# Dropping Tr FD at convergence: a wrong curvature for the closed-shell energy

The attempt in Section 2 is **wrong**. It asks how the Hartree–Fock energy of Li⁺ changes when the converged orbital acquires a small error, and it obtains a change of the wrong sign. Section 1 sets up the model, and Sections 3 to 6 expose the slip, repair it and give its size.

## 1. Conventions and model

We use atomic units: lengths are in bohr ($a_0$) and energies in hartree, with $1\,E_h$ = 27.211 eV. The Hamiltonian is nonrelativistic and the nuclei are fixed. Orbitals are expanded in a fixed set of real, linearly independent functions $\chi_m$, with overlap matrix $S$ and one-electron matrix $h$ (kinetic energy plus nuclear attraction). The electron repulsion integrals are

$$
(mn|ls)=\iint \frac{\chi_m(\mathbf r_1)\chi_n(\mathbf r_1)\,\chi_l(\mathbf r_2)\chi_s(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
$$

They are unchanged by swapping $m$ with $n$, $l$ with $s$, or the first pair with the second.

A closed-shell determinant puts two electrons in each of its orthonormal occupied orbitals. With coefficient columns $c_i$, its density matrix is $P=2\sum_i c_ic_i^{\mathsf T}$. The electronic energy, the repulsion matrix $G$ and the Fock matrix $F$ are

$$
\begin{aligned}
E[P]&=\operatorname{Tr}Ph+\tfrac12\operatorname{Tr}P\,G[P],\\
G[P]_{mn}&=\sum_{ls}\left[(mn|ls)-\tfrac12(ml|ns)\right]P_{ls},\\
F[P]&=h+G[P].
\end{aligned}\tag{1}
$$

A calculation is *converged* when its occupied orbitals solve the Roothaan equations $Fc=\varepsilon Sc$ with the $F$ built from those same orbitals. The remaining solutions are the empty orbitals.

### Two functions for Li⁺

Li⁺ has two electrons and nuclear charge $Z$ = 3. We take two Slater functions $\chi_m=(\zeta_m^3/\pi)^{1/2}e^{-\zeta_m r}$ with assumed exponents $\zeta_1$ = 2.5 and $\zeta_2$ = 4.5. All numerical results below belong to this model.

Put $a=\zeta_m+\zeta_n$ and $b=\zeta_l+\zeta_s$. Radial integration gives

$$
S_{mn}=\frac{8(\zeta_m\zeta_n)^{3/2}}{a^3},\qquad h_{mn}=\tfrac12S_{mn}\left(\zeta_m\zeta_n-Za\right).
$$

The product $\chi_m\chi_n$ is $S_{mn}$ times the unit charge cloud $a^3e^{-ar}/8\pi$, whose potential is $[1-(1+ar/2)e^{-ar}]/r$. Integrating this potential over the second cloud gives

$$
(mn|ls)=S_{mn}S_{ls}\,\frac{ab\,(a^2+3ab+b^2)}{2(a+b)^3}.\tag{2}
$$

Two functions form three distinct pairs, 11, 12 and 22, and hence six unique integrals:

| Integral | Value ($E_h$) | Integral | Value ($E_h$) |
|---|---|---|---|
| $(11\vert 11)$ | 1.5625 | $(12\vert 12)$ | 1.6943 |
| $(11\vert 12)$ | 1.5954 | $(12\vert 22)$ | 2.1591 |
| $(11\vert 22)$ | 1.9761 | $(22\vert 22)$ | 2.8125 |

The overlap is $S_{12}$ = 0.8801. The elements $h_{11}$, $h_{12}$ and $h_{22}$ are -4.3750, -4.2904 and -3.3750 $E_h$.

One angle $\theta$ fixes the normalised occupied orbital $o$ and its orthogonal partner $v$. With $w=(1-S_{12}^2)^{1/2}$, their coefficient columns are

$$
o=\begin{pmatrix}\cos\theta-(S_{12}/w)\sin\theta\\ (1/w)\sin\theta\end{pmatrix},\qquad v=\frac{do}{d\theta}.
$$

Labels $o$ and $v$ on an integral mean that it is taken over these orbitals. For $P=2oo^{\mathsf T}$, equation (1) becomes

$$
E=2h_{oo}+(oo|oo).\tag{3}
$$

Minimising (3) gives a converged solution at $\theta$ = 0.05193 rad, with these values:

| Quantity | Value ($E_h$) |
|---|---|
| Total energy $E_0$ | -7.23568 |
| Occupied level $\varepsilon_o$ | -2.7858 |
| Empty level $\varepsilon_v$ | 6.5237 |
| Gap $\Delta=\varepsilon_v-\varepsilon_o$ | 9.3095 |
| Coulomb integral $J=(oo\vert vv)$ | 1.7027 |
| Exchange integral $\kappa=(ov\vert ov)$ | 0.4527 |

## 2. The wrong attempt

**Line 1.** Give the orbital an error $x$, an angle in radians, by replacing $o$ with $o\cos x+v\sin x$. This preserves its norm and amounts to $\theta\to\theta+x$. Equation (1) holds in any real basis, so we work in the orthonormal basis $(o,v)$. There $P=\operatorname{diag}(2,0)$, and the density changes by

$$
D=2\begin{pmatrix}-\sin^2x&\sin x\cos x\\ \sin x\cos x&\sin^2x\end{pmatrix}.\tag{4}
$$

**Line 2.** The energy is quadratic in the density, so with $F=F[P]$ its change is

$$
\delta E=\operatorname{Tr}FD+\tfrac12\operatorname{Tr}D\,G[D].
$$

**Line 3.** "The energy is stationary at convergence, so the term linear in $D$ vanishes: $\operatorname{Tr}FD=0$."

**Line 4.** The remaining term is quadratic in $D$, so its leading order follows from the first-order part of (4), $D_{ov}=D_{vo}=2x$. For this part, equation (1) gives

$$
G[D]_{ov}=2x\left[2\kappa-\tfrac12(J+\kappa)\right]=(3\kappa-J)\,x .
$$

The two off-diagonal elements contribute equally to the trace, and to second order

$$
\delta E=k_{\rm w}x^2,\qquad k_{\rm w}=2(3\kappa-J).\qquad\textbf{(wrong)}
$$

For the Li⁺ model, $k_{\rm w}$ = −0.689 $E_h$.

## 3. The symptom

The coefficient $k_{\rm w}$ is negative. The attempt therefore predicts that a small error of either sign lowers the energy below $E_0$, although $E_0$ was found by minimising over these very orbitals. Inserting the disturbed orbital directly into (3) shows the contradiction:

| $x$ | Wrong $\delta E$ ($E_h$) | Direct $\delta E$ ($E_h$) |
|---|---|---|
| 0.05 | −0.00172 | 0.0449 |
| −0.05 | −0.00172 | 0.0447 |

A second check is to switch off the electron repulsion. Then $G=0$, and the attempt assigns the same energy to every orbital. But the energy is now $2h_{oo}$, and the converged orbitals diagonalise $h$. Rotating them gives $\delta E=2(h_{vv}-h_{oo})\sin^2x$, with a coefficient of 16.2 $E_h$ in this basis. The attempt has lost the cost of moving charge into a higher level.

## 4. The faulty line

The fault is in Line 3. Taking the trace of $F$ with (4) gives

$$
\operatorname{Tr}FD=4F_{ov}\sin x\cos x+2(F_{vv}-F_{oo})\sin^2x .
$$

Stationarity means that $dE/dx=4F_{ov}$ vanishes at $x=0$. This removes the first term and leaves

$$
\operatorname{Tr}FD=2\Delta\sin^2x=2\Delta x^2+O(x^4).\tag{5}
$$

The term is linear in $D$ but **second order in $x$, and positive**. It moves $2\sin^2x$ electrons across the gap $\Delta$, and it has the same order as the term kept in Line 4. Line 3 confused "no contribution of first order in $x$" with "no contribution".

The trace does vanish for the off-diagonal part of $D$ taken alone. The wrong answer is therefore the energy change on going from $P$ to

$$
\begin{pmatrix}2&2x\\2x&0\end{pmatrix}.
$$

The eigenvalues of this matrix, which are orbital occupations, are $1\pm\sqrt{1+4x^2}$. For $x\neq0$ one exceeds 2 and the other is negative. No determinant has such a density, so the minimum over determinants places no bound on its energy.

## 5. The mended derivation

### Step 1: write the repulsion as a symmetric linear map

For real symmetric $P$, renaming the summation labels shows that $\sum_{ls}(ml|ns)P_{ls}=\sum_{ls}(ms|nl)P_{ls}$. Replacing the exchange sum in (1) by the average of these two forms gives

$$
\begin{aligned}
G[P]_{mn}&=\sum_{ls}\Pi_{mn,ls}P_{ls},\\
\Pi_{mn,ls}&=(mn|ls)-\tfrac14\left[(ml|ns)+(ms|nl)\right].
\end{aligned}\tag{6}
$$

In short, $G=\Pi P$. The array $\Pi$ is the *closed-shell supermatrix*: its rows and columns are labelled by pairs of basis functions. It does not depend on $P$, and it inherits the three symmetries of the integrals. In particular $\Pi_{mn,ls}=\Pi_{ls,mn}$, so for real symmetric $X$ and $Y$

$$
\operatorname{Tr}X\,G[Y]=\operatorname{Tr}Y\,G[X].\tag{7}
$$

For two functions, pack the density as $p=(P_{11},\,2P_{12},\,P_{22})^{\mathsf T}$, where the factor 2 counts both $P_{12}$ and $P_{21}$. Then $(G_{11},G_{12},G_{22})^{\mathsf T}=\Pi p$ and $\operatorname{Tr}P\,G[P]=p^{\mathsf T}\Pi p$, with

$$
\Pi=\begin{pmatrix}
\tfrac12(11|11)&\tfrac12(11|12)&(11|22)-\tfrac12(12|12)\\
\tfrac12(11|12)&\tfrac34(12|12)-\tfrac14(11|22)&\tfrac12(12|22)\\
(11|22)-\tfrac12(12|12)&\tfrac12(12|22)&\tfrac12(22|22)
\end{pmatrix}.\tag{8}
$$

### Step 2: expand the energy

Because $G$ is linear, substituting $P+D$ into (1) gives

$$
E[P+D]=E[P]+\operatorname{Tr}Dh+\tfrac12\operatorname{Tr}D\,G[P]+\tfrac12\operatorname{Tr}P\,G[D]+\tfrac12\operatorname{Tr}D\,G[D].
$$

By (7) the two cross terms are equal, and together with $\operatorname{Tr}Dh$ they form $\operatorname{Tr}F[P]D$:

$$
\boxed{E[P+D]=E[P]+\operatorname{Tr}F[P]D+\tfrac12\operatorname{Tr}D\,G[D]}\tag{9}
$$

Nothing was dropped. Equation (9) is exact in a fixed real basis for real symmetric $P$ and $D$ of any size, whether or not $P$ is converged. This proves Line 2.

### Step 3: impose the constraint on the density

Let $P$ be converged, and let $P+D$ be another closed-shell density with the same number of electrons. The basis may now have any finite size. Assume that the lowest empty level lies above the highest occupied level by $\Delta>0$.

In the orthonormal basis of the converged orbitals, $F$ is diagonal with entries $\varepsilon_q$, and $P$ is diagonal with entries 2 and 0. Each density is twice a projector, so $P^2=2P$ and $(P+D)^2=2(P+D)$. Subtracting gives

$$
PD+DP+D^2=2D .
$$

For an occupied orbital $i$ and an empty orbital $u$, the diagonal elements of this equation read

$$
D_{ii}=-\tfrac12(D^2)_{ii},\qquad D_{uu}=\tfrac12(D^2)_{uu}.
$$

Thus the elements of $D$ that enter $\operatorname{Tr}FD$ are themselves of second order. Since $\operatorname{Tr}D=0$, we may subtract the mid-gap energy $\mu$ from every level without changing the trace. Then $\varepsilon_q-\mu$ is negative for occupied levels and positive for empty ones, and

$$
\operatorname{Tr}FD=\tfrac12\sum_q|\varepsilon_q-\mu|\,(D^2)_{qq}\;\ge\;\frac{\Delta}{4}\operatorname{Tr}D^2 .\tag{10}
$$

The inequality uses $|\varepsilon_q-\mu|\ge\Delta/2$ and $(D^2)_{qq}\ge0$. Under these premises $\operatorname{Tr}FD$ is positive for every nonzero $D$. For two functions, $\operatorname{Tr}D^2=8\sin^2x$ and equality holds, which reproduces (5).

### Step 4: keep both terms

Use (8) in the basis $(o,v)$, with the packed form of (4), $d=(-2\sin^2x,\;4\sin x\cos x,\;2\sin^2x)^{\mathsf T}$. The repulsion term $\tfrac12d^{\mathsf T}\Pi d$ is

$$
\tfrac12\operatorname{Tr}D\,G[D]=2(3\kappa-J)\sin^2x\cos^2x+4B\sin^3x\cos x+C\sin^4x,\tag{11}
$$

where $B=(vv|ov)-(oo|ov)$ and $C=(oo|oo)+(vv|vv)-4J+2\kappa$. The energy change at any angle is the sum of (5) and (11). For small errors,

$$
\boxed{\delta E=kx^2+O(x^3),\qquad k=2(\Delta+3\kappa-J)}\tag{12}
$$

In the model, $B$ = 0.205 $E_h$ and $C$ = −2.24 $E_h$. Bounding the trigonometric factors gives

$$
\delta E\ge\left(2\Delta-2|3\kappa-J|-2|B|-|C|\right)\sin^2x .
$$

The bracket equals 15.3 $E_h$ and is positive. No orbital in this basis has an energy below $E_0$, so the symptom is gone.

The energy rises on both sides of the converged orbital, while the wrong parabola $k_{\rm w}x^2$ bends gently downward. The curves show $\delta E$ against the orbital error $x$ for Li⁺ with $\zeta_1$ = 2.5 and $\zeta_2$ = 4.5. The dropped term (5) alone lies only slightly above the direct result from (3), so Line 3 discarded the main part of the energy change.

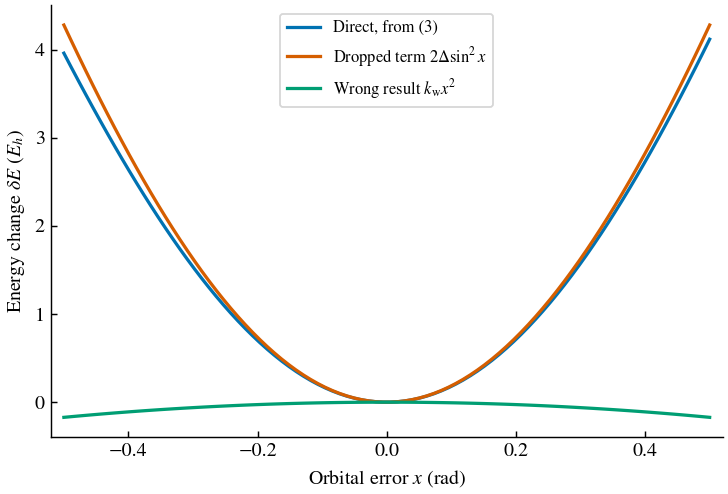

## 6. The size of the error

The correct coefficient is $k$ = 17.93 $E_h$, against the wrong $k_{\rm w}$ = −0.689 $E_h$. The dropped part, $2\Delta$ = 18.62 $E_h$, is 27.0 times the magnitude of the part that was kept. At $x$ = 0.05 the energy rises by 1.22 eV, where the attempt predicts a fall of 0.0469 eV.

The next table separates the two terms, in $E_h$. Their sum agrees with direct evaluation of (3).

| $x$ | Dropped term (5) | Kept term (11) | Sum | Direct, from (3) |
|---|---|---|---|---|
| 0.001 | 1.862 × 10⁻⁵ | −6.881 × 10⁻⁷ | 1.793 × 10⁻⁵ | 1.793 × 10⁻⁵ |
| 0.01 | 0.001862 | −6.809 × 10⁻⁵ | 0.001794 | 0.001794 |
| 0.1 | 0.1856 | −0.006209 | 0.1794 | 0.1794 |

### Energy errors and property errors

The energy error starts at $x^2$ because $F_{ov}=0$. A one-electron property $\operatorname{Tr}PA$, with a fixed real symmetric matrix $A$, changes according to (4) by

$$
\operatorname{Tr}DA=4A_{ov}\sin x\cos x+2(A_{vv}-A_{oo})\sin^2x .\tag{13}
$$

Its error is of first order in $x$ whenever $A_{ov}\ne0$.

Take the mean distance of an electron from the nucleus, $\bar r=\tfrac12\operatorname{Tr}PR$, where $R_{mn}=3S_{mn}/(\zeta_m+\zeta_n)$ is the matrix of $r$. At convergence $\bar r$ = 0.5670 $a_0$ and $R_{ov}$ = −0.316 $a_0$. Equation (13) with $A=R/2$ gives $\delta\bar r=2R_{ov}x+O(x^2)$. The full expressions give these relative errors:

| $x$ | $\delta E/\lvert E_0\rvert$ | $\lvert\delta\bar r\rvert/\bar r$ |
|---|---|---|
| 0.001 | 2.48 × 10⁻⁶ | 0.00112 |
| 0.01 | 2.48 × 10⁻⁴ | 0.0111 |
| 0.1 | 0.0248 | 0.110 |

Across this range, reducing the orbital error tenfold reduces the energy error about a hundredfold and the radius error about tenfold.

Suppose an iteration is stopped with its energy a small amount $\tau$ above $E_0$. To leading order, (12) and (13) give

$$
|x|=\sqrt{\tau/k},\qquad |\delta\bar r|=2|R_{ov}|\sqrt{\tau/k}.
$$

For $\tau$ = 10⁻⁶ $E_h$, the relative energy error is 1.38 × 10⁻⁷. The orbital is then still off by 2.36 × 10⁻⁴ rad, and the mean radius has a relative error of 2.63 × 10⁻⁴.